\section*{Levy--Perdew scaling inequalities: limits and crossovers}

\subsection*{Statement}

Hartree atomic units are used, with energies in hartree and lengths in bohr. For an $N$-electron density $n$ and $g>0$, the scaled density $n_g(\mathbf r)=g^3n(g\mathbf r)$ also holds $N$ electrons and is compressed for $g>1$.

Among the normalised antisymmetric wave functions with density $n$, let $\Psi[n]$ minimise the kinetic plus repulsion energy $\langle\hat T+\hat V_{ee}\rangle$, and let $\Phi[n]$ minimise $\langle\hat T\rangle$. The premise is that these minimisers exist and have finite energies. If $\Phi$ is not unique, one is chosen for $n$ and its scaled copy is used for $n_g$. The expectation values of $\hat T$ and $\hat V_{ee}$ are called $T$ and $V_{ee}$ in $\Psi$, and $T_s$ and $W$ in $\Phi$, so that $W$ is the Hartree plus exchange energy. The correlation energy and its parts are
\begin{equation}
T_c=T-T_s,\qquad U_c=V_{ee}-W,\qquad E_c=T_c+U_c .
\end{equation}
The two minimum properties give $T_c\ge0$ and $E_c\le0$.

\textbf{Theorem.} For $g>1$,
\begin{equation}\label{eq:ineq}
\begin{aligned}
T[n_g]&\le g^2T[n], & V_{ee}[n_g]&\ge gV_{ee}[n],\\
T_c[n_g]&\le g^2T_c[n], & E_c[n_g]&\ge gE_c[n],
\end{aligned}
\end{equation}
and all four inequalities are reversed for $g<1$. For every $g>0$,
\begin{equation}\label{eq:sand}
\frac{g-1}{g}\,T_c[n_g]\;\le\;E_c[n_g]-gE_c[n]\;\le\;g(g-1)\,T_c[n].
\end{equation}

\subsection*{Proof}

The map $\Psi\mapsto g^{3N/2}\Psi(g\mathbf r_1,\dots,g\mathbf r_N)$ takes the wave functions of density $n$ one to one onto those of density $n_g$. It multiplies $\langle\hat T\rangle$ by $g^2$ and $\langle\hat V_{ee}\rangle$ by $g$. It therefore preserves the minimiser of $\langle\hat T\rangle$:
\begin{equation}\label{eq:ks}
T_s[n_g]=g^2T_s[n],\qquad W[n_g]=gW[n].
\end{equation}
Define $X=T[n_g]/g^2-T[n]$ and $Y=V_{ee}[n_g]/g-V_{ee}[n]$. The scaled $\Psi[n]$ is a trial function for $n_g$, and $\Psi[n_g]$ scaled by $1/g$ is a trial function for $n$. These two facts give, in turn,
\begin{equation}\label{eq:trial}
gX+Y\le0,\qquad X+Y\ge0 .
\end{equation}
Subtraction yields $(g-1)X\le0$. For $g>1$ it follows that $X\le0$ and $Y\ge-X\ge0$; for $g<1$, that $X\ge0$ and $Y\le-gX\le0$. This proves the inequalities for $T$ and $V_{ee}$.

By \eqref{eq:ks}, $T_c[n_g]=g^2(T_c[n]+X)$ and $U_c[n_g]=g(U_c[n]+Y)$. The first relation proves the inequality for $T_c$. Their sum gives
\begin{equation}
\begin{aligned}
E_c[n_g]-gE_c[n]&=g\left[(g-1)T_c[n]+(gX+Y)\right]\\
&=g\left[(g-1)(T_c[n]+X)+(X+Y)\right].
\end{aligned}
\end{equation}
With \eqref{eq:trial}, the first line is the upper bound in \eqref{eq:sand} and the second is the lower bound. Since $T_c\ge0$, the lower bound is non-negative for $g>1$ and the upper bound is non-positive for $g<1$, which proves the inequality for $E_c$.

\subsection*{Dimensional analysis and differential form}

A density of fixed shape and size $L$ has, in ordinary units, the kinetic scale $\hbar^2/(m_eL^2)$ and the Coulomb scale $\hbar^2/(m_ea_0L)$, where $a_0$ is the Bohr radius. Their ratio $L/a_0$ is the dimensionless coupling, and scaling divides it by $g$. The map used in the proof states this as
\begin{equation}
T[n_g]+V_{ee}[n_g]=g^2\min_{\Psi\to n}\left\langle\hat T+g^{-1}\hat V_{ee}\right\rangle .
\end{equation}
High density (large $g$) is thus weak coupling, and low density (small $g$) is strong coupling.

Write $E(g)=E_c[n_g]$, and likewise $T_c(g)$ and $U_c(g)$. Suppose that $T_c(g)$ is continuous. Applying \eqref{eq:sand} to $n_g$ with a scale factor that tends to 1 gives $\mathrm d(E/g)/\mathrm dg=T_c/g^2$, or
\begin{equation}\label{eq:parts}
T_c(g)=gE'-E,\qquad U_c(g)=2E-gE' .
\end{equation}
For an approximate functional that supplies $E_c$, these relations define its $T_c$ and $U_c$. If $E$ is twice differentiable,
\begin{equation}
\frac{\mathrm d}{\mathrm dg}\frac{T_c}{g^2}=\frac{K}{g^3},\qquad
\frac{\mathrm d}{\mathrm dg}\frac{U_c}{g}=-\frac{K}{g^2},\qquad
K=g^2E''-2gE'+2E .
\end{equation}
Within the family $n_g$, the inequality for $E_c$ is therefore equivalent to $T_c(g)\ge0$, and each of the other three is equivalent to $K(g)\le0$. A term $g^p$ in $E$ contributes
\begin{equation}\label{eq:power}
(p-1)g^p\ \text{to }T_c,\qquad(2-p)g^p\ \text{to }U_c,\qquad(p-1)(p-2)g^p\ \text{to }K .
\end{equation}

\subsection*{Regimes allowed by the inequalities}

\emph{Small $g$.} The ratio $E/g$ is non-decreasing in $g$, and it is at least $-W[n]$ because $V_{ee}\ge0$ and $T_c\ge0$. It therefore tends to a limit $-A$ as $g\to0$, with $0\le A\le W[n]$. Suppose an expansion, twice differentiable term by term,
\begin{equation}\label{eq:small}
E=-Ag+Bg^p+\dots,\qquad p>1,\quad B\ne0 .
\end{equation}
By \eqref{eq:power}, $T_c\ge0$ requires $B>0$, and $K\le0$ then requires $p\le2$. For $p=2$ the term drops out of $K$, and the next power must have a negative coefficient.

\emph{Large $g$.} Suppose in the same way that $E=E_\infty+E_1/g+\dots$ Then
\begin{equation}\label{eq:large}
T_c=-E_\infty-\frac{2E_1}{g}+\dots,\qquad K=2E_\infty+\frac{6E_1}{g}+\dots
\end{equation}
The inequalities require $E_\infty\le0$. If $E_\infty<0$, they hold at large $g$ for either sign of the correction. They do not force a finite limit: $E=-\ln g$ gives $T_c=\ln g-1$ and $K=3-2\ln g$, which have the required signs at large $g$.

\subsection*{Model density and functionals}

The beryllium atom is represented by an assumed spin-unpolarised density with two electrons in each of two shells,
\begin{equation}
n(r)=\frac{2\zeta_1^3}{\pi}e^{-2\zeta_1r}+\frac{2\zeta_2^5}{3\pi}r^2e^{-2\zeta_2r},
\end{equation}
with assumed exponents $\zeta_1=3.7$ and $\zeta_2=1.0$. All numerical results belong to this model. Its slope is negative at every radius, and its logarithmic slope tends to $-\kappa=-2\zeta_2$.

Both functionals have the form $\int n\,\varepsilon$, where $\int$ denotes integration over space. The energy per electron $\varepsilon$ depends on the local density and on $q=|\nabla n|^2/n^{8/3}$, which scaling leaves unchanged at corresponding points. Hence $E(g)$ is an integral over the unscaled $n$, with $n^{-1/3}$ replaced by $n^{-1/3}/g$ in $\varepsilon$ at fixed $q$.

The closed-shell Lee--Yang--Parr (LYP) functional in gradient form, with $u=n^{-1/3}/g$, is
\begin{equation}\label{eq:lyp}
\begin{aligned}
\varepsilon^{\rm LYP}&=-a\left[\frac{1+bC_Fe^{-cu}}{1+du}-\frac{bq}{72}h(u)\right],\\
h(u)&=\frac{e^{-cu}}{1+du}\left[3+7cu+\frac{7du}{1+du}\right].
\end{aligned}
\end{equation}
Its defining constants are $a=0.04918$, $b=0.132$, $c=0.2533$, $d=0.349$ and $C_F=\tfrac3{10}(3\pi^2)^{2/3}$.

The Perdew--Burke--Ernzerhof (PBE) functional uses $r_s=(3/4\pi n)^{1/3}$, which scales to $r_s/g$, and the Perdew--Wang form of the uniform-gas energy,
\begin{equation}
\begin{aligned}
\varepsilon_u&=-2\gamma(1+\alpha_1r_s)\ln(1+1/P),\\
P&=2\gamma\left(\beta_1r_s^{1/2}+\beta_2r_s+\beta_3r_s^{3/2}+\beta_4r_s^2\right).
\end{aligned}
\end{equation}
Put $w=e^{-\varepsilon_u/\gamma}-1$, $\sigma=q/(16\cdot4^{1/3})$, $y=\beta\sigma/(\gamma r_sw)$ and $Q(y)=1+y+y^2$. Then
\begin{equation}\label{eq:pbe}
\varepsilon^{\rm PBE}=\varepsilon_u+\gamma\ln\left[1+\frac{wy(1+y)}{Q(y)}\right]
=\gamma\ln\frac{y+y^2+(1+w)^{-1}}{Q(y)} .
\end{equation}
The defining constants are taken as $\gamma=(1-\ln2)/\pi^2$, $\beta=0.066725$, $\alpha_1=0.21370$, $\beta_1=7.5957$, $\beta_2=2\gamma\beta_1^2$, $\beta_3=1.6382$ and $\beta_4=0.49294$.

\subsection*{Low-density regime}

\emph{LYP.} Since $u\ge n(0)^{-1/3}/g$, the terms containing $e^{-cu}$ are exponentially small for $g\ll g_e=c\,n(0)^{-1/3}=0.0796$. Expansion of $1/(1+du)$ in $1/u$ leaves
\begin{equation}
E^{\rm LYP}=-\frac{ag}{d}\int n^{4/3}+\frac{ag^2}{d^2}\int n^{5/3}-\frac{ag^3}{d^3}\int n^2+O(g^4).
\end{equation}
This is \eqref{eq:small} with $p=2$, $A=0.445$ and $B=1.83$. The cubic term is negative, so the inequalities hold as $g\to0$, and $T_c/g^2$ tends to $B$.

\emph{PBE.} Let $\mu=\alpha_1/\beta_4$, $\eta=\beta_3/\beta_4$ and $y_0=\beta\sigma/\mu$. At large $r_s$, up to relative terms of order $1/r_s$,
\begin{equation}
\varepsilon_u=-\frac{\mu}{r_s}\left(1-\eta r_s^{-1/2}\right),\qquad
y=y_0\left(1+\eta r_s^{-1/2}\right),\qquad
\varepsilon^{\rm PBE}=\frac{\varepsilon_u}{Q(y)} .
\end{equation}
Replacing $r_s$ by $r_s/g$ gives \eqref{eq:small} with $p=3/2$ and
\begin{equation}
\begin{aligned}
A&=\mu\int\frac{n}{r_sQ(y_0)}=1.81,\\
B&=\mu\eta\int\frac{n\,(1+2y_0+3y_0^2)}{r_s^{3/2}Q(y_0)^2}=10.5.
\end{aligned}
\end{equation}
To leading order $T_c=\tfrac12Bg^{3/2}$ and $K=-\tfrac14Bg^{3/2}$. The inequalities again hold as $g\to0$, but $T_c/g^2$ diverges as $g^{-1/2}$.

\subsection*{High-density regime}

\emph{LYP.} Setting $u=0$ in \eqref{eq:lyp}, with the mean $\bar q=N^{-1}\int nq$, gives
\begin{equation}
E_\infty^{\rm LYP}=-aN\left(1+bC_F-\frac{b\bar q}{24}\right)=-0.158.
\end{equation}
The limit is negative when $\bar q<24(1+bC_F)/b=251$, and the model has $\bar q=105$. For a density above this threshold, $T_c\to-E_\infty<0$ and $K\to2E_\infty>0$, so that LYP violates all four inequalities at large $g$.

The first fraction in \eqref{eq:lyp} contributes a correction of order $1/g$. The gradient term contributes
\begin{equation}
\frac{ab}{72g}\int\frac{|\nabla n|^2}{n^2}\,\frac{h(u)-3}{u}.
\end{equation}
In the tail the first factor of the integrand tends to $\kappa^2$. The second equals $4(c+d)$ for $u\ll1$ and falls as $-3/u$ for $u\gg1$. It thus cuts the integral off where $u$ is of order 1, at a radius that is $(3/\kappa)\ln g$ to leading order. The enclosed volume is $36\pi(\ln g)^3/\kappa^3$, and so
\begin{equation}
E^{\rm LYP}-E_\infty^{\rm LYP}\sim\Lambda\frac{(\ln g)^3}{g},\qquad
\Lambda=\frac{2\pi ab(c+d)}{\kappa}=0.0123.
\end{equation}

\emph{PBE.} Let $m=2\gamma\beta_1$. At small $r_s$ the choice of $\beta_2$ gives $P/(1+P)=mr_s^{1/2}[1+(\beta_3/\beta_1-m^2)r_s+\dots]$. It follows that $(1+w)^{-1}=m^2r_s+\dots$ and $y=y_\infty(1+r_s\ell+\dots)$, where
\begin{equation}
y_\infty=\frac{\beta m^2\sigma}{\gamma},\qquad
\ell=\alpha_1\ln(m^2r_s)+\frac{2\beta_3}{\beta_1}-m^2 .
\end{equation}
Scaling turns $\ell$ into $\ell-\alpha_1\ln g$. Expansion of \eqref{eq:pbe} to first order then yields
\begin{equation}\label{eq:pbehigh}
E^{\rm PBE}=E_\infty^{\rm PBE}+\frac{D-C\ln g}{g}+o(1/g).
\end{equation}
With $F=(1+2y_\infty)/[(1+y_\infty)Q(y_\infty)]$, the coefficients are
\begin{equation}
\begin{aligned}
E_\infty^{\rm PBE}&=-\gamma\int n\ln\left(1+\frac1{y_\infty+y_\infty^2}\right)=-0.0998,\\
C&=\gamma\alpha_1\int nr_sF=0.0250,\\
D&=\gamma\int nr_s\left(F\ell+\frac{m^2}{y_\infty+y_\infty^2}\right)=0.0716.
\end{aligned}
\end{equation}
These integrals converge because $q$ has a positive minimum in the model and $nr_s$ decays exponentially. The PBE limit is negative by the sign of its integrand, with no threshold on $\bar q$.

The operator $g\,\mathrm d/\mathrm dg$ does not raise the order of either logarithmic correction. The leading terms of \eqref{eq:large} therefore stand, and both functionals satisfy the inequalities for the model as $g\to\infty$.

\subsection*{Crossovers}

The asymptotes $-Ag$ and $E_\infty$ intersect at
\begin{equation}
g_\times=\frac{|E_\infty|}{A},
\end{equation}
which is $0.355$ for LYP and $0.0552$ for PBE. The unscaled model lies on the high-density side of both crossovers. Its correlation energy is the fraction $0.62$ of the high-density limit in LYP and $0.86$ in PBE.

The low-density correction equals the leading term in magnitude at $g=(A/B)^{1/(p-1)}$, which is $0.243$ for LYP and $0.0298$ for PBE. The high-density correction in \eqref{eq:pbehigh} changes sign at $g=e^{D/C}=17.5$. PBE thus approaches its limit from below, whereas LYP approaches its limit from above. At $g=100$ the full integrals give $E-E_\infty=0.0086$ for LYP and $-4.7 \times 10^{-4}$ for PBE.

Multiplying both exponents by $k$ turns $n$ into $n_k$. This leaves $E_\infty$ unchanged and divides each crossover value of $g$ by $k$.

The full integrals for $-E(g)$ (points) are compared in the figure with the asymptotes $Ag$ and $|E_\infty|$ (lines), for the model with $\zeta_1=3.7$ and $\zeta_2=1.0$. The lines bend at $g_\times$, which is 0.355 for LYP and 0.0552 for PBE, and near these crossovers the full values lie well below them. LYP is the closer to its low-density asymptote at $g=0.01$, whereas PBE approaches its high-density limit sooner.

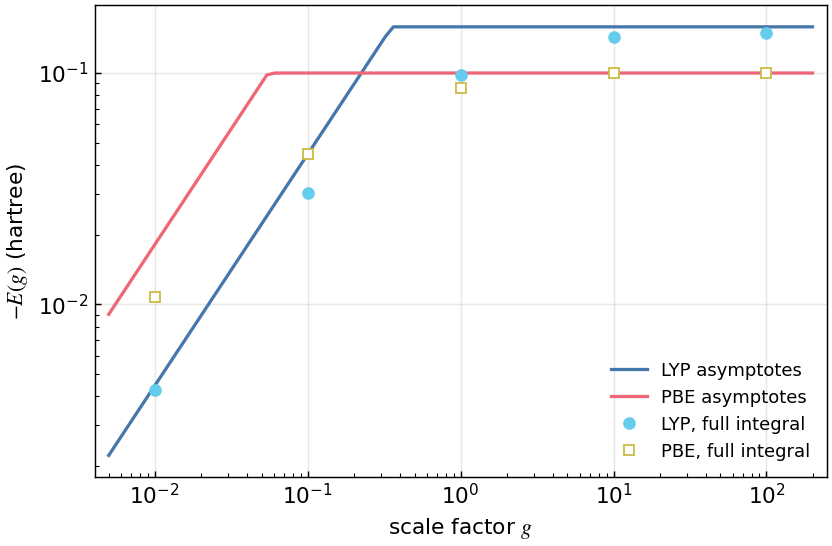

\subsection*{Test at finite scale factors}

The table follows from radial integration of \eqref{eq:lyp} and \eqref{eq:pbe}, together with \eqref{eq:parts}. The theorem requires $E/g$ and $U_c/g$ not to fall, and $T_c/g^2$ not to rise, as $g$ increases.

\begin{center}
\begin{tabular}{c|ccc|ccc}
 & \multicolumn{3}{c|}{LYP} & \multicolumn{3}{c}{PBE}\\
$g$ & $E/g$ & $T_c/g^2$ & $U_c/g$ & $E/g$ & $T_c/g^2$ & $U_c/g$\\ \hline
$\to0$ & $-0.445$ & $1.83$ & $-0.445$ & $-1.81$ & $\infty$ & $-1.81$\\
$0.01$ & $-0.428$ & $1.66$ & $-0.444$ & $-1.08$ & $25.4$ & $-1.33$\\
$0.1$ & $-0.304$ & $1.01$ & $-0.405$ & $-0.447$ & $2.47$ & $-0.694$\\
$1$ & $-0.0977$ & $0.0634$ & $-0.161$ & $-0.0859$ & $0.0733$ & $-0.159$\\
$10$ & $-0.0143$ & $0.00137$ & $-0.0280$ & $-0.00999$ & $9.86 \times 10^{-4}$ & $-0.0198$\\
$100$ & $-0.00149$ & $1.47 \times 10^{-5}$ & $-0.00296$ & $-0.00100$ & $1.01 \times 10^{-5}$ & $-0.00201$
\end{tabular}
\end{center}

Every column is monotonic in the required sense. Both functionals therefore satisfy \eqref{eq:ineq}, and its reverse for expansion, between every pair of tabulated densities.

Between the tabulated points the local condition is $K\le0$. For LYP, $K=\int n\,\partial_u^2(u^2\varepsilon^{\rm LYP})$, and the term $-a/(1+du)$ contributes $-2a\int n(1+du)^{-3}$, which is negative for every $g$. At $g=0.025$ this contribution is $-2.0 \times 10^{-4}$, while the whole of $K$ is $-2.1 \times 10^{-5}$. At this scale factor, which lies below $g_e$, the terms containing $e^{-cu}$ still cancel more than half of the negative contribution.